# Müser limit of a solar receiver: the one-mode model

## 1. Premises

Solar tower: mirrors heat a black receiver to a temperature $T$. A Carnot engine runs between $T$ and the ambient temperature $T_a$. Wanted: the $T$ that gives the most work.

The smallest model keeps one radiation mode.

- The source is a black termination at $T_s$, the receiver a black termination at $T$. "Black" means that all incoming radiation is absorbed.
- They are joined by a line that carries one mode (one polarisation) in each direction at every frequency.
- A lossless, reflection-free coupler passes the fraction $g$ of the source power to the receiver, independent of frequency. The other input of the coupler is dark (0 K).
- The receiver loses energy by emission into the line and by heat flow to the engine, and in no other way.
- The engine is reversible. The state is steady.

This is an *endoreversible* converter: the engine creates no entropy, and the absorption of radiation may do so.

Convention: the efficiency $\eta$ is work output divided by source power arriving at the receiver.

Given conditions: $T_s$ = 6000 K, $T_a$ = 300 K, concentration $C$ = 1000 suns, and geometric factor $f$ = 2.16 × 10⁻⁵. The coupler is set to $g=fC$ = 0.0216. Section 5 shows that a real surface under concentrated light has the same dilution.

## 2. Power in one mode

A mode in thermal equilibrium at $T$ carries the mean energy $h\nu/(e^{h\nu/k_BT}-1)$ per unit time and unit bandwidth. With $x=h\nu/k_BT$,

$$P(T)=\int_0^\infty\frac{h\nu\,d\nu}{e^{h\nu/k_BT}-1}=\frac{k_B^2T^2}{h}\int_0^\infty\frac{x\,dx}{e^x-1}=aT^2,\qquad a=\frac{\pi^2k_B^2}{6h}.$$

The source emits $P(T_s)$ = 17.0 µW, and 0.368 µW of this reach the receiver.

## 3. Optimum in closed form

Heat flow into the engine: $Q=g\,aT_s^2-aT^2$.

Work: $W=Q(1-T_a/T)$.

Scaled variables:

$$t=\frac{T}{T_a},\qquad G=g\left(\frac{T_s}{T_a}\right)^2 .$$

Then

$$\eta(t)=\left(1-\frac{t^2}{G}\right)\left(1-\frac1t\right).$$

Take $G>1$. The efficiency vanishes at $t=1$ (no temperature difference) and at $t=\sqrt G$ (no heat flow, stagnation). It is positive in between, so a maximum lies inside. Setting the derivative to zero and multiplying by $Gt^2$ gives

$$2t^3-t^2=G .$$

The left side equals 1 at $t=1$ and increases for $t\ge1$. There is one root above 1, and it is the maximum.

Solve the cubic:

1. Put $t=\tfrac16+s$. The square term drops out: $s^3-\dfrac{s}{12}=\dfrac{1+54G}{108}$.
2. Put $s=\tfrac13\cosh\theta$ and use $4\cosh^3\theta-3\cosh\theta=\cosh3\theta$. What remains is $\cosh3\theta=1+54G$.

$$\boxed{\;\frac{T}{T_a}=\frac{1+2\cosh\theta}{6},\qquad \theta=\tfrac13\,\mathrm{arcosh}(1+54G)\;}$$

At the optimum $t^2/G=1/(2t-1)$. Inserting this in $\eta$,

$$\eta_{\max}=\frac{2(t-1)^2}{t(2t-1)} .$$

**Numbers at 1000 suns.** $G$ = 8.64, $t$ = 1.814, hence $T$ = 544.1 K. The receiver re-emits the share 0.381 of the incoming power. The Carnot factor is 0.449. The product gives $\eta_{\max}$ = 0.278, or 0.102 µW of work.

The two factors pull in opposite directions: a hotter receiver has a better Carnot factor and a larger emission loss.

## 4. Where the work is lost

Take full coupling, $g=1$. The entropy carried by the thermal mode per unit time is

$$\dot S(T)=\int_0^T\frac{1}{T'}\frac{dP}{dT'}\,dT'=2aT .$$

The receiver takes in $\dot S(T_s)$, emits $\dot S(T)$ and passes $Q/T$ to the engine. The entropy created by absorption and emission is

$$\dot S_{\rm gen}=\frac{a(T_s^2-T^2)}{T}+2aT-2aT_s=\frac{a(T_s-T)^2}{T}\ge0 .$$

It vanishes at $T=T_s$, but there $Q=0$ and no work is done.

A flow with power $P$ and entropy $\dot S$, converted completely into work and heat at $T_a$, yields at most $P-T_a\dot S$, since the sink must take up at least $\dot S$. The bookkeeping closes as an identity:

$$\underbrace{aT_s^2-2aT_aT_s}_{\text{available}}=W+\underbrace{T_a\frac{a(T_s-T)^2}{T}}_{\text{destroyed}}+\underbrace{aT^2-2aT_aT}_{\text{emitted}} .$$

At the optimum for $g=1$, in units of the incoming power:

| Item | Share |
|---|---|
| available | 0.900 |
| work | 0.758 |
| destroyed in the receiver | 0.0812 |
| emitted by the receiver | 0.0605 |

## 5. General statement: the black surface

A flat black surface of area $A$ facing vacuum couples to many modes. Counting both polarisations over the hemisphere, their number at frequency $\nu$ is

$$N(\nu)=\frac{2\pi A\nu^2}{c^2}.$$

Each mode contributes as in Section 2. The factor $\nu^2$ adds two powers of $T$:

$$\frac{P}{A}=\frac{2\pi k_B^4T^4}{h^3c^2}\int_0^\infty\frac{x^3dx}{e^x-1}=\frac{2\pi^5k_B^4}{15h^3c^2}\,T^4=\sigma T^4 .$$

Dilution: the solar disc of angular radius $\theta_s$ fills the share $f=\sin^2\theta_s$ of the projected hemisphere. Lossless optics in vacuum leave the radiance unchanged and enlarge the filled share to $fC\le1$. The receiver gets $fC\,\sigma T_s^4$. This is the coupler with $g=fC$. The remaining directions are again taken as dark.

"One sun" here means the flux $f\sigma T_s^4$ = 1587 W/m². Full concentration is $C=1/f$ = 4.63 × 10⁴.

Both cases belong to one family. Let the emitted power vary as $T^n$, with $n=2$ for one mode and $n=4$ for the surface, and let $G=g(T_s/T_a)^n>1$. Then

$$\eta=\left(1-\frac{t^n}{G}\right)\left(1-\frac1t\right),\qquad n\,t^{n+1}-(n-1)\,t^n=G,\qquad \eta_{\max}=\frac{n(t-1)^2}{t(nt-n+1)} .$$

The left side of the condition has the derivative $n\,t^{n-1}[(n+1)t-(n-1)]$, which is positive for $t\ge1$. The maximum is therefore again unique.

For $n=4$, in unscaled variables:

$$\boxed{\;\eta=\left(1-\frac{T^4}{fC\,T_s^4}\right)\left(1-\frac{T_a}{T}\right),\qquad 4T^5-3T_aT^4-fC\,T_aT_s^4=0\;}$$

This is the Müser limit. The one-mode model gives the same statement with a cubic in place of the quintic.

## 6. The tower receiver at 1000 suns

For the surface $G$ = 3456. The quintic gives $t$ = 4.029, hence $T$ = 1209 K and $\eta_{\max}$ = 0.694. Of the incoming 1.59 MW/m², the engine delivers 1.10 MW/m².

| | One mode, 1000 suns | Surface, 1000 suns | One mode, $fC=1$ | Surface, $fC=1$ |
|---|---|---|---|---|
| Power law | $T^2$ | $T^4$ | $T^2$ | $T^4$ |
| Stagnation $T$ (K) | 881.8 | 2300 | 6000 | 6000 |
| Optimum $T$ (K) | 544.1 | 1209 | 1806 | 2544 |
| Emission share | 0.381 | 0.0762 | 0.0906 | 0.0323 |
| Carnot factor | 0.449 | 0.752 | 0.834 | 0.882 |
| $\eta_{\max}$ | 0.278 | 0.694 | 0.758 | 0.854 |

Two trends follow without solving for the root.

- **Surface against one mode.** At equal $g$ and $T$ the emission share is $(T/T_s)^n/g$. Since $T<T_s$, it is smaller for $n=4$ than for $n=2$. The surface has the higher efficiency at every common working temperature above $T_a$, and so the higher maximum.
- **More suns.** At fixed $T>T_a$ the emission share falls as $1/C$. So $\eta$ rises with $C$ at each such temperature, and the maximum rises too.

**Working window.** The slope of $\eta$ is positive below the optimum and negative above it. On an interval that contains the optimum, the lowest efficiency therefore sits at an end. For the surface at 1000 suns, $\eta$ is 0.651 at 900 K and 0.655 at 1500 K. Between these temperatures it does not fall below the smaller of the two values.

Each curve rises from zero at $T_a$ to a single maximum and returns to zero at its stagnation temperature; the surface lies above the single mode at equal coupling, and full concentration raises both. Plotted is $\eta$ against the receiver temperature $T$ at 1000 suns and at $fC=1$, with $T_s$ = 6000 K, $T_a$ = 300 K and dark surroundings. Above stagnation, where the receiver has no net heat to give to the engine, $\eta$ is drawn as zero.

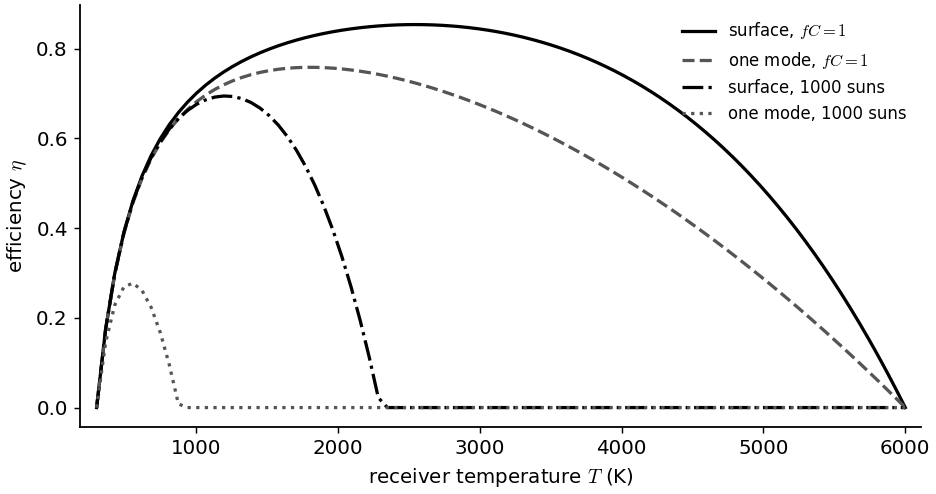

## 7. Choosing the temperature first

The quintic is awkward to solve for $T$ but linear in $C$:

$$C=\frac{T^4(4T-3T_a)}{f\,T_aT_s^4}.$$

This gives exact points for checking a calculation.

- **Surface, $T=4T_a$.** Here $G=4^4\cdot13$ = 3328 and $\eta_{\max}=\dfrac{4\cdot3^2}{4\cdot13}=\dfrac{9}{13}$. With the given $f$, $T_s$ and $T_a$, the concentration is 963 suns.
- **One mode, $T=2T_a$.** Here $G=2\cdot2^3-2^2=12$ and $\eta_{\max}=\dfrac{2}{2\cdot3}=\dfrac13$. The corresponding concentration is 1389 suns.

## 8. Ambient radiation instead of darkness

Let the unfilled share $1-g$ carry radiation at $T_a$. The receiver gains the extra input $(1-g)P(T_a)$. The work, still divided by the source power, becomes

$$\eta=\frac{G'-t^n}{G}\left(1-\frac1t\right),\qquad G'=G+1-g .$$

The constant factor $1/G$ does not move the maximum. The condition for $t$ is the old one with $G'$ in place of $G$.

Check: a source at $T_s=T_a$ has $G=g$ and $G'=1$. The root is $t=1$ and the work is zero, as the second law requires.

At 1000 suns the maximum rises by 2.1 × 10⁻⁴ for the surface, and by 0.052 for one mode. The relative extra input is $(1-g)/G$, which is 2.8 × 10⁻⁴ for the surface and 0.11 for one mode. Under the stated conditions the dark-surroundings premise thus matters far less for the tower receiver than for its one-mode model.